# Mask error enhancement of a 1:3 grating under dipole light: the assumption of point-like poles

## Statement

A grating of clear slits, width $s$ and period $p$, is imaged by two beams from a symmetric dipole. The mask error enhancement factor is $M=\partial\,\mathrm{CD}/\partial s$, taken at fixed period and fixed intensity threshold. Here CD is the width of the printed space, and all mask lengths are divided by the reduction ratio of the lens.

**Point-like poles.** With $a=s/p$ and $b=\sin(\pi s/p)/\pi$,

$$M_0=\frac{a+b\cos\frac{\pi s}{p}+\left(b+a\cos\frac{\pi s}{p}\right)\cos\frac{\pi\,\mathrm{CD}}{p}}{\pi ab\,\sin\frac{\pi\,\mathrm{CD}}{p}} .$$

This equals 1 at $s=\mathrm{CD}=p/2$ and $3+8/\pi$ at $s=\mathrm{CD}=p/4$, the 1:3 case.

**Poles of finite radius.** Let each pole be a uniform disc of radius $w$, measured in direction cosines at the wafer, and let the image be recorded at defocus $z$. At unchanged threshold the first correction is

$$\frac{\Delta M}{M_0}=\frac{\varepsilon}{\sin^2(\pi\,\mathrm{CD}_0/p)},\qquad \varepsilon=\frac{\pi^2z^2w^2}{2p^2\gamma^2},\qquad \gamma=\sqrt{1-\left(\frac{\lambda}{2p}\right)^2},$$

where $\mathrm{CD}_0$ is the width printed in focus. For the 1:3 grating with $\mathrm{CD}_0=p/4$ the relative rise is $2\varepsilon$, twice that of an equal grating with $\mathrm{CD}_0=p/2$ at the same period.

**Size.** For a model grating at 193 nm, specified below, $M$ rises from 5.55 to 6.09 by the first correction, a rise of 9.85 percent. Integration over the whole pole gives 6.18.

## Premises

- The field is scalar, and the mask is thin: opaque between the slits, fully clear inside them. Its diffraction amplitudes are the same for every direction of illumination.
- The medium above the recording plane has refractive index 1. The lens has no aberration besides defocus.
- The poles are centred at direction cosines $\pm g$ across the slits, with $g=\lambda/(2p)$. They are equally bright, and different source points add in intensity.
- From every source point, order 0 and one first order pass the pupil, and all other orders are blocked. For numerical aperture NA this holds if $g+w<\mathrm{NA}<3g-w$.
- Intensity is measured in units of the open-mask intensity. The space prints where the intensity exceeds a threshold $I_\mathrm{th}$.

## Proof for point-like poles

Put the origin at the centre of a slit. The Fourier coefficients of the mask transmission are

$$a=\frac{s}{p},\qquad b=\frac1p\int_{-s/2}^{s/2}\cos\frac{2\pi x}{p}\,dx=\frac{\sin(\pi s/p)}{\pi}$$

for order 0 and for either first order. Two beams with these amplitudes give

$$I(x)=a^2+b^2+2ab\,m\cos\frac{2\pi x}{p},\qquad m=1 .$$

The factor $m$ is written out because the finite pole will change it, and nothing else.

The edge of the printed space lies at $x=\mathrm{CD}/2$, so $I(\mathrm{CD}/2;s)=I_\mathrm{th}$. Differentiating this condition at constant $I_\mathrm{th}$ gives

$$M=-\frac{\partial I/\partial s}{\partial I/\partial\,\mathrm{CD}} .$$

Since $\partial a/\partial s=1/p$ and $\partial b/\partial s=\cos(\pi s/p)/p$, the two derivatives are

$$\frac{\partial I}{\partial s}=\frac2p\left[a+b\cos\frac{\pi s}{p}+m\left(b+a\cos\frac{\pi s}{p}\right)\cos\frac{\pi\,\mathrm{CD}}{p}\right],$$

$$\frac{\partial I}{\partial\,\mathrm{CD}}=-\frac{2\pi}{p}\,m\,ab\,\sin\frac{\pi\,\mathrm{CD}}{p}.$$

Their ratio at $m=1$ is the stated $M_0$.

For $s=\mathrm{CD}=p/4$ the denominator $\pi ab\sin(\pi/4)$ is $1/8$. The numerator is $3/8+1/\pi$, and hence $M_0=3+8/\pi$.

## Where the assumption enters

It enters at $m=1$. A source point displaced by $(u,v)$ from the centre of the pole at $-g$ sends order 0 along $(u-g,v)$ and order 1 along $(u+g,v)$. Over a defocus $z$ the two beams acquire the phase difference

$$\Phi=\frac{2\pi z}{\lambda}\left[\sqrt{1-(g+u)^2-v^2}-\sqrt{1-(g-u)^2-v^2}\right].$$

At the centre of the pole $u=0$, so $\Phi=0$ at every defocus: the beams are inclined equally to the axis. A point-like pole therefore gives $m=1$ in and out of focus. In focus $z=0$, so $\Phi=0$ for every source point, and a finite pole also gives $m=1$. The assumption matters when pole radius and defocus are both nonzero.

## The modulation of a finite pole

One displaced source point produces the intensity

$$a^2+b^2+2ab\cos\left(\frac{2\pi x}{p}+\Phi\right).$$

To first order in the displacement,

$$\Phi=-\frac{2\pi z}{p\gamma}\,u ,$$

which moves the fringes sideways by $zu/\gamma$. Each source point keeps full modulation, and the sum over shifted fringes loses some.

$\Phi$ changes sign with $u$, and the disc is symmetric in $u$. The average of $\sin\Phi$ over the pole is therefore zero, which leaves

$$\left\langle\cos\left(\frac{2\pi x}{p}+\Phi\right)\right\rangle=m\cos\frac{2\pi x}{p},\qquad m=\langle\cos\Phi\rangle .$$

For the other pole, order $-1$ replaces order 1. Both the fringe phase and $\Phi$ then change sign, so the cosine and $m$ are the same.

The mean of $u^2$ over a uniform disc is $w^2/4$. Expanding the cosine to order $w^2$,

$$m=1-\frac12\langle\Phi^2\rangle=1-\frac12\left(\frac{2\pi z}{p\gamma}\right)^2\frac{w^2}{4}=1-\varepsilon ,$$

with the $\varepsilon$ of the statement.

## The correction at unchanged threshold

Unless $\mathrm{CD}_0=p/2$, losing modulation also changes the printed width. The slit width and $I_\mathrm{th}$ stay as they were, so the threshold condition keeps the product $m\cos(\pi\,\mathrm{CD}/p)$ constant:

$$m\cos\frac{\pi\,\mathrm{CD}}{p}=C_0,\qquad C_0=\cos\frac{\pi\,\mathrm{CD}_0}{p}.$$

This product is the only place where $m$ and CD occur in $\partial I/\partial s$. The numerator of $M$ is thus unchanged by the finite pole. The denominator contains $m\sin(\pi\,\mathrm{CD}/p)=\sqrt{m^2-C_0^2}$, so

$$\frac{M}{M_0}=\frac{\sin(\pi\,\mathrm{CD}_0/p)}{\sqrt{m^2-C_0^2}} .$$

No expansion in $1-m$ has been made here. Setting $m=1-\varepsilon$ and keeping the first order gives $M/M_0=1+\varepsilon/\sin^2(\pi\,\mathrm{CD}_0/p)$, as stated.

Two consequences follow.

1. The relative rise depends on the printed width and not on the slit width that produced it.
2. If $\mathrm{CD}_0<p/2$, then $C_0>0$, and $M$ grows without bound as $m$ falls to $C_0$. At that point the peak intensity equals the threshold and the space closes. For $\mathrm{CD}_0=p/4$ this happens at $m=1/\sqrt2$.

The change of width itself is, to first order,

$$\Delta\mathrm{CD}=-\frac{\varepsilon p}{\pi}\cot\frac{\pi\,\mathrm{CD}_0}{p}.$$

## The correction when the width is restored

The exposure dose can instead be adjusted so that the defocused space keeps its former width. Then CD is constant, and the general ratio of derivatives gives

$$M-M_0=\left(\frac1m-1\right)\frac{a+b\cos(\pi s/p)}{\pi ab\,\sin(\pi\,\mathrm{CD}_0/p)} .$$

For $s=\mathrm{CD}_0=p/4$ the last fraction is $2+4/\pi$. The first correction is therefore $(2+4/\pi)\,\varepsilon$, against $2M_0\varepsilon=(6+16/\pi)\,\varepsilon$ at unchanged threshold. Loss of modulation at constant width supplies 29.5 percent of the latter. The rest comes from the narrowing of the space.

## Size in the 1:3 setting

The model grating has an assumed period of 160 nm, so the slit and the space printed in focus are both 40.0 nm wide. The assumed numerical aperture is 0.85. Each pole has an assumed radius of 0.15 times that aperture, hence $w=$ 0.128. The assumed defocus is 100 nm.

The pole centres lie at $g=$ 0.603, and $\gamma=$ 0.798. The outermost passed beam has direction cosine $g+w=$ 0.731 across the slits, and the nearest blocked order has $3g-w=$ 1.68. The two-beam condition is met.

The formula for $\varepsilon$ gives 0.0493. In the table, the column "whole pole" uses $m=\langle\cos\Phi\rangle$ integrated over the disc with the full square roots in $\Phi$.

| Quantity | Point-like poles | First correction included | Whole pole |
|---|---:|---:|---:|
| Modulation factor $m$ | 1 | 0.9507 | 0.9504 |
| Printed space at unchanged threshold, nm | 40.0 | 37.5 | 37.3 |
| $M$ at unchanged threshold | 5.55 | 6.09 | 6.18 |
| $M$ with the width restored | 5.55 | 5.71 | 5.72 |

At unchanged threshold, the first correction accounts for 86.7 percent of the whole-pole rise in $M$. Per nanometre of small slit error at wafer scale, the printed error grows from 5.55 nm to 6.18 nm.

Restoring the width takes a dose increase of 2.09 percent and brings $M$ down from 6.18 to 5.72. In this model, then, most of the added mask sensitivity is removed by correcting the dose, while the part due to lost modulation remains.

How does the benefit of restoring the width change as the modulation falls? The plot shows $M$ against $m$ for the 1:3 grating with $s=\mathrm{CD}_0=p/4$ held fixed, and the vertical line marks the whole-pole value $m=$ 0.9504 of the model grating. Towards smaller $m$, the full result at unchanged threshold climbs ever more steeply above its first-order line, while $M$ with the width restored rises only slowly.

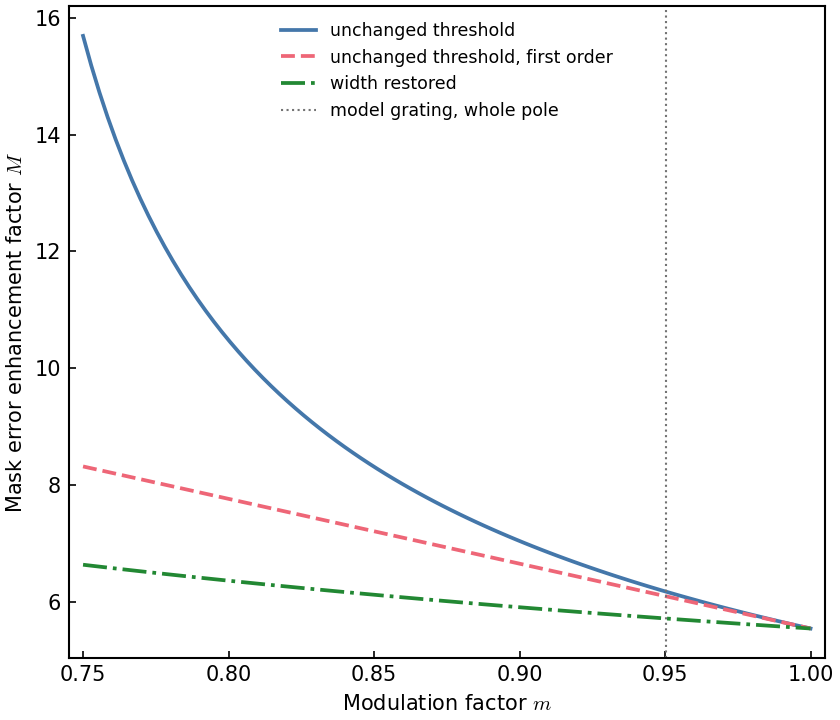

Because $\varepsilon$ is proportional to $z^2w^2$, halving either the defocus or the pole radius divides the first correction by four.